# How many simulations does a redox free energy need?

**Problem.** A dissolved metal ion loses an electron, and its inner shell of ligands becomes three times stiffer: $k_O/k_R=3$. You want the free energy of oxidation, $\Delta A$, with a method error below $kT$ at 300 K. Which is the cheapest adequate plan?

- **Plan 1:** simulate both charge states and average the energy gap $\Delta$ (oxidized minus reduced, nuclei fixed) in each.
- **Plan 2:** use the same two runs, but also the variances of the gap, which give the slope of the average gap at each end.
- **Plan 3:** use the averages of Plan 1 and add a third run at half coupling, $\eta=0.5$, on an equal mixture of the two energy surfaces.

The data sheet models this ion with classical, spring-like ligand motion; oxidation shifts the shell's rest position by 0.25 bohr.

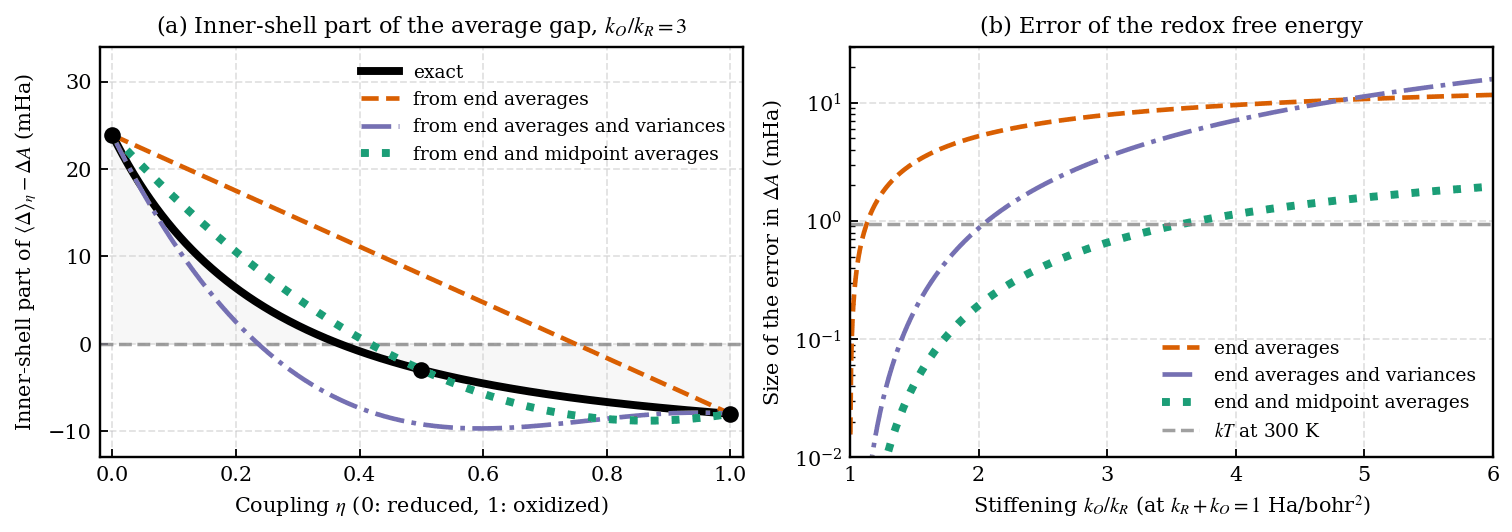

**Solution.** $\Delta A$ is the average height of the gap curve from $\eta=0$ to $1$. Panel (a) has $\Delta A$ already subtracted, so the black curve averages to zero, and whatever a plan gives instead is its error. The solvent, whose stiffness stays fixed, adds none.

Read the three black dots: about 24, −3 and −8 mHa.

Plan 1 takes the mean of the ends:

$$\frac{24+(-8)}{2}=8\ \text{mHa}$$

Plan 3 uses Simpson's rule:

$$\frac{24+4(-3)+(-8)}{6}\approx 0.7\ \text{mHa}$$

For Plan 2, go to panel (b) and read the dash-dotted curve at stiffening 3. It lies well above the grey $kT$ line. Panel (a) shows why: the curve built from the end slopes starts down as steeply as the black one, but flattens too late and dips too low.

**Choose Plan 3.** Only its error is below $kT$.

**Another ion.** Panel (b) also serves ions with the same shift and the same sum $k_R+k_O$. For such an ion with stiffening 1.7, the dash-dotted curve is below the grey line, so Plan 2 is enough and the third run can be saved. For 5.5, even the dotted curve is too high: simulate at more values of $\eta$. Compare the other two curves there as well: adding the variances now makes the two-run answer worse.